## Switching between n and n+1 lamellar periods in a rigid slit

A melt of identical, compositionally symmetric AB diblock chains fills a slit between two flat, parallel, laterally extended walls. The wall separation $h$ is fixed. Each chain has $N$ segments of volume $v$ and statistical length $a$, with the same $v$ and $a$ in both blocks, so each block has $M=N/2$ segments. The melt is incompressible. The A/B interfaces are flat and sharp, with tension $\gamma$, and the blocks are strongly stretched.

One period $L$ contains one full A layer and one full B layer, and $L_0$ is the period of lowest energy in bulk. The energy counted below is the sum of chain stretching and A/B interfacial energy, and wall energies are added separately. All other contributions are taken to be the same for every arrangement of the same chains. Two reduced variables are used:

$$s=\frac{h}{L_0},\qquad \lambda=\frac{L}{L_0}.$$

### Problem 1. The stretching energy of one block

A block is anchored at an A/B interface, $z=0$, and belongs to a molten brush of height $H$. Let $j$ count segments from the free end. Take the chain paths and the distribution of free-end heights $z_0$ as

$$z(j)=z_0\cos\frac{\pi j}{2M},\qquad g(z_0)=\frac{z_0}{H\sqrt{H^2-z_0^2}},\quad 0<z_0<H.$$

Show that they satisfy the conditions of a strongly stretched melt brush, and find the mean stretching energy per block.

**Solution.** The stretching energy of a path is

$$\frac{F_{\rm st}}{k_BT}=\frac{3}{2a^2}\int_0^M\left(\frac{dz}{dj}\right)^2dj .$$

Incompressibility acts on the segments through a common potential $U(z)$. A path that makes the stretching energy plus $\int U\,dj$ stationary obeys

$$\frac{3}{a^2}\frac{d^2z}{dj^2}=\frac{1}{k_BT}\frac{dU}{dz}.$$

The given path has $d^2z/dj^2=-(\pi/2M)^2z$. It therefore solves this equation with

$$\frac{U(z)}{k_BT}=\text{const}-\frac{3\pi^2z^2}{8M^2a^2},$$

which is the same potential for every $z_0$. The path also has zero tension at its free end, since $dz/dj=0$ at $j=0$, and it reaches the interface at $j=M$.

It remains to check the density. The local stretching is

$$\left|\frac{dz}{dj}\right|=\frac{\pi}{2M}\sqrt{z_0^2-z^2}.$$

With $\sigma$ blocks per unit interface area, the brush height is $H=\sigma vM$. The volume fraction filled at height $z$ is then

$$\sigma v\int_z^H\frac{2M\,g(z_0)}{\pi\sqrt{z_0^2-z^2}}\,dz_0
=\frac{2}{\pi}\int_z^H\frac{z_0\,dz_0}{\sqrt{(H^2-z_0^2)(z_0^2-z^2)}} .$$

The substitution $u=z_0^2$ turns the last integral into

$$\frac12\int_{z^2}^{H^2}\frac{du}{\sqrt{(H^2-u)(u-z^2)}}=\frac{\pi}{2},$$

so the volume fraction is 1 at every height.

For one block the stretching integral gives

$$\frac{3}{2a^2}\,\frac{\pi^2z_0^2}{4M^2}\int_0^M\sin^2\frac{\pi j}{2M}\,dj=\frac{3\pi^2z_0^2}{16Ma^2}.$$

Setting $z_0=H\sin\theta$ gives $g\,dz_0=\sin\theta\,d\theta$, and hence

$$\langle z_0^2\rangle=H^2\int_0^{\pi/2}\sin^3\theta\,d\theta=\frac{2H^2}{3}.$$

The mean stretching energy per block is

$$\boxed{\frac{\langle F_{\rm st}\rangle}{k_BT}=\frac{\pi^2H^2}{8Ma^2}}$$

### Problem 2. The bulk period and the reduced energy

Find the energy per chain of a bulk lamellar phase with period $L$, the preferred period $L_0$, and the energy relative to its value at $L_0$.

**Solution.** Each layer has thickness $L/2$ and consists of two opposing brushes, so $H=L/4$. With $M=N/2$, the two blocks of a chain together contribute

$$2\,\frac{\pi^2(L/4)^2}{8(N/2)a^2}k_BT=\frac{\pi^2k_BT}{32Na^2}L^2\equiv C L^2 .$$

There are two interfaces per period, so the chains at one interface fill a thickness $L/2$. The interface area per chain is therefore $2Nv/L$, and the energy per chain is

$$F(L)=CL^2+\frac{2\gamma Nv}{L}.$$

The condition $dF/dL=0$ gives

$$L_0^3=\frac{\gamma Nv}{C}=\frac{32\,\gamma vN^2a^2}{\pi^2k_BT}.$$

The second derivative $2C+4\gamma Nv/L^3$ is positive, so this is the minimum. Replacing $C$ by $\gamma Nv/L_0^3$ gives

$$F(L)=\frac{\gamma Nv}{L_0}\left(\lambda^2+\frac{2}{\lambda}\right),\qquad F(L_0)=\frac{3\gamma Nv}{L_0}.$$

The energy relative to bulk is the ratio

$$\boxed{\varphi(\lambda)=\frac{F(L)}{F(L_0)}=\frac{\lambda^2}{3}+\frac{2}{3\lambda}}$$

Its excess over 1 factorises:

$$\varphi(\lambda)-1=\frac{(\lambda-1)^2(\lambda+2)}{3\lambda}\ge 0 .$$

Any departure from $\lambda=1$, by stretching or by compression, thus costs energy. Division of $F(L_0)$ by the chain volume $Nv$ gives the bulk energy density $f_0=3\gamma/L_0$, which sets the energy scale of the film.

### Problem 3. Parallel layers at fixed wall separation

Lamellae lie parallel to the walls, with $k$ A/B interfaces across the slit. A wall acts on the melt through its contact tension alone, and the brush next to it is otherwise the same as in bulk. Find the lowest energy per wall area at fixed $h$ and $k$.

**Solution.** Let the chains anchored at interface $i$ fill a thickness $t_i$. Their two blocks have equal volumes, so each brush has height $t_i/2$. This is the brush height of a bulk phase with period $2t_i$, whose stretching energy per chain is $4Ct_i^2$. There are $t_i/(Nv)$ chains per unit area, and $C=\gamma Nv/L_0^3$. The energy per area belonging to the interface is

$$e(t_i)=\gamma+\frac{4Ct_i^3}{Nv}=\gamma\left(1+\frac{4t_i^3}{L_0^3}\right).$$

The thicknesses satisfy $\sum_i t_i=h$. The function $e(t)$ is strictly convex for $t>0$, so by Jensen's inequality the sum $\sum_i e(t_i)$ is smallest when all $t_i=h/k$. The result is

$$\boxed{\frac{E_k}{\gamma}=k+\frac{4s^3}{k^2}}$$

The corresponding period is $L=2h/k$, so $\lambda=2s/k$. Direct substitution confirms that $E_k=f_0h\,\varphi(2s/k)$.

Now let both walls be covered by A. The sequence across the slit is half an A layer, a B layer, an A layer, and so on, ending with half an A layer. This requires an even number of interfaces, $k=2n$, where $n$ is the number of periods. Then

$$\lambda=\frac{h}{nL_0},\qquad \frac{E_{2n}}{\gamma}=2n+\frac{s^3}{n^2}.$$

The first term counts interfaces and the second is the stretching energy. An added period raises the first and lowers the second.

### Problem 4. The switching thickness

Both walls are covered by A. Find the thickness $h_n$ at which $n$ and $n+1$ periods have equal energy. Show that no other number of periods has a lower energy there, and locate $h_n$ relative to the midpoint $(n+\tfrac12)L_0$.

**Solution.** The two states have the same wall energy, $2\gamma_A$ per unit area, where $\gamma_A$ is the tension of a wall against A. It cancels in the difference

$$\frac{E_{2n}-E_{2n+2}}{\gamma}=s^3\left[\frac1{n^2}-\frac1{(n+1)^2}\right]-2
=\frac{(2n+1)s^3}{n^2(n+1)^2}-2 .$$

This vanishes at

$$\boxed{h_n=L_0\left[\frac{2n^2(n+1)^2}{2n+1}\right]^{1/3}}$$

The difference increases with $s$. Below $h_n$ the state with $n$ periods has the lower energy, and above $h_n$ the state with $n+1$ periods does.

To compare all numbers of periods, write

$$\frac{L_0^3}{h_n^3}=\frac12\left[\frac1{n^2}-\frac1{(n+1)^2}\right]=\int_n^{n+1}\frac{dx}{x^3}.$$

The integrand decreases with $x$, so $h_n$ increases with $n$. At $h=h_n$ the thickness exceeds $h_p$ for every $p<n$, and the energy falls with each added period until $n$ is reached. The thickness is smaller than $h_p$ for every $p>n$, and the energy rises with each period added beyond $n+1$. The states $n$ and $n+1$ thus share the lowest energy.

For the midpoint, set $m=n+\tfrac12$. Then $n(n+1)=m^2-\tfrac14$ and $2n+1=2m$, so

$$\frac{h_n}{L_0}=m\left(1-\frac{1}{4m^2}\right)^{2/3}=m-\frac{1}{6m}+O(m^{-3}).$$

The bracket is less than 1, so the switch lies below the midpoint for every $n\ge1$. To leading order in $1/m$ the displacement is $L_0/(6m)$. Two effects compete at the midpoint: at equal $|\lambda-1|<1$ the factor $(\lambda+2)/\lambda$ is larger for compression, but the $n$-period state has the larger strain, $1/(2n)$ against $1/(2n+2)$. The formula for $h_n$ shows that the larger strain decides.

### Problem 5. The wall preference that keeps the layers parallel

Let $\gamma_B>\gamma_A$ be the tension of a wall against B, and define the reduced preference $w=(\gamma_B-\gamma_A)/\gamma$. Compare the parallel states with lamellae that stand perpendicular to the walls, have period $L_0$ and remain undistorted up to the walls. Find the value of $w$ above which the switch at $h_n$ takes place between the states of lowest energy in this set.

**Solution.** Subtract the common amount $2\gamma_A$ from all energies per area and divide by $\gamma$. Perpendicular lamellae have the bulk energy $f_0h=3\gamma s$. Half of each wall touches A and half touches B, so the two walls together cost $\gamma_A+\gamma_B$. The reduced energy is

$$\epsilon_\perp=3s+w .$$

Parallel layers with A at both walls have $\epsilon_n=2n+s^3/n^2$. Parallel layers with odd $k$ have A at one wall and B at the other, and their reduced energy is

$$3s\,\varphi(2s/k)+w\ \ge\ 3s+w=\epsilon_\perp .$$

They cannot lie below the perpendicular state. Parallel layers with B at both walls lie $2w$ above those with A at both walls and the same $n$. The comparison that remains is between $\epsilon_n$ and $\epsilon_\perp$.

At the switch $s_n=h_n/L_0$, and

$$\epsilon_n=2n+\frac{2(n+1)^2}{2n+1}=\frac{6n^2+6n+2}{2n+1}.$$

The parallel states lie below the perpendicular one when

$$\boxed{w>D_n=\frac{6n^2+6n+2}{2n+1}-3s_n}$$

For $w<D_n$ the perpendicular state has the lower energy at $h_n$, and the direct switch from $n$ to $n+1$ periods is lost.

The same condition covers the whole interval $nL_0\le h\le(n+1)L_0$, which contains $h_n$. The difference $\epsilon_n-3s$ has slope $3(s^2/n^2-1)$, which is positive for $s>n$. The difference $\epsilon_{n+1}-3s$ has slope $3[s^2/(n+1)^2-1]$, which is negative for $s<n+1$. The lower of the two differences therefore rises up to $h_n$ and falls beyond it, so its largest value in the interval is $D_n$.

The formulas give the following values.

| $n$ | $h_n/L_0$ | $h_n/L_0-(n+\tfrac12)$ | $D_n$ |
|---|---|---|---|
| 1 | 1.387 | −0.113 | 0.506 |
| 2 | 2.433 | −0.0671 | 0.301 |
| 3 | 3.452 | −0.0478 | 0.215 |

Along these three rows the required preference decreases.

### Problem 6. PS-b-PMMA between two oxide walls

A lamellar PS-b-PMMA melt with $L_0=$ 30 nm is confined between two rigid oxide walls. Treat it as the symmetric model diblock above, with PMMA as block A. Both walls are assumed to prefer PMMA, with an assumed reduced preference $w=$ 0.8. Find the thickness at which one period gives way to two, describe both layer sequences there, and identify the state of lowest energy at $h=$ 40 nm and at $h=$ 44 nm.

**Solution.** For $n=1$ the switching formula reduces to

$$h_1=L_0\left(\frac{8}{3}\right)^{1/3},$$

which gives $h_1=$ 41.60 nm. The midpoint $\tfrac32L_0$ is 45.0 nm, so the switch comes 3.40 nm before it.

At the switch the same thickness is divided in two ways:

- With one period, $L=h_1$ and $\lambda=$ 1.387. The layers are PMMA 10.4 nm, PS 20.8 nm and PMMA 10.4 nm.
- With two periods, $L=h_1/2$ and $\lambda=$ 0.6934. Two PMMA layers of 5.20 nm lie at the walls. Between them are a PS, a PMMA and a PS layer of 10.4 nm each.

The first state is stretched and the second compressed. Both have $\varphi=$ 1.122, an excess of 12.2 percent over the bulk energy.

The perpendicular state must also be excluded. The required preference is

$$D_1=\frac{14}{3}-3\left(\frac83\right)^{1/3},$$

or 0.506. The assumed $w$ exceeds it, so by Problem 5 the parallel states with PMMA at both walls have the lowest energy from $L_0$ to $2L_0$.

The reduced energies per wall area, with $2\gamma_A$ subtracted, are as follows.

| $h$ (nm) | one period, $2+s^3$ | two periods, $4+s^3/4$ | perpendicular, $3s+w$ |
|---|---|---|---|
| 40 | 4.370 | 4.593 | 4.800 |
| 41.60 | 4.667 | 4.667 | 4.960 |
| 44 | 5.155 | 4.789 | 5.200 |

At 40 nm the slit holds one period. At 44 nm it holds two, although this thickness is still below the midpoint. Since $h_1$ is proportional to $L_0$, a change of 1 nm in the bulk period moves the switch by 1.39 nm in the same direction.

The curves for one and two periods cross below the midpoint, and at the crossing both lie below the perpendicular state. Plotted against $h$ are the reduced energies of the table less the bulk energy $3s$, with $L_0=$ 30 nm and $w=$ 0.8 held fixed.

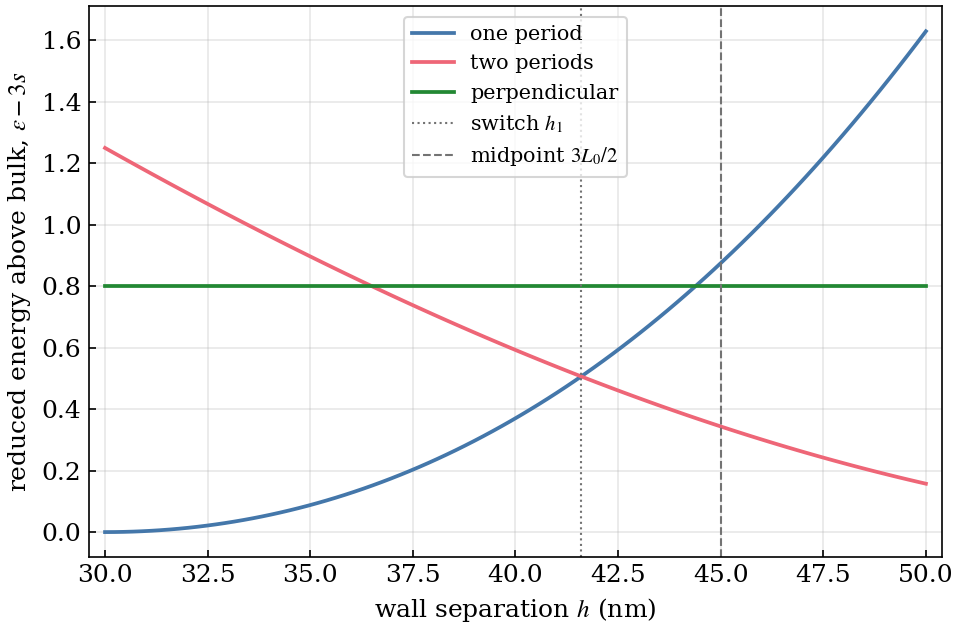

Within the model, the result for the confined film is

$$\boxed{h_1=(8/3)^{1/3}L_0}$$

with the value 41.6 nm for the stated period.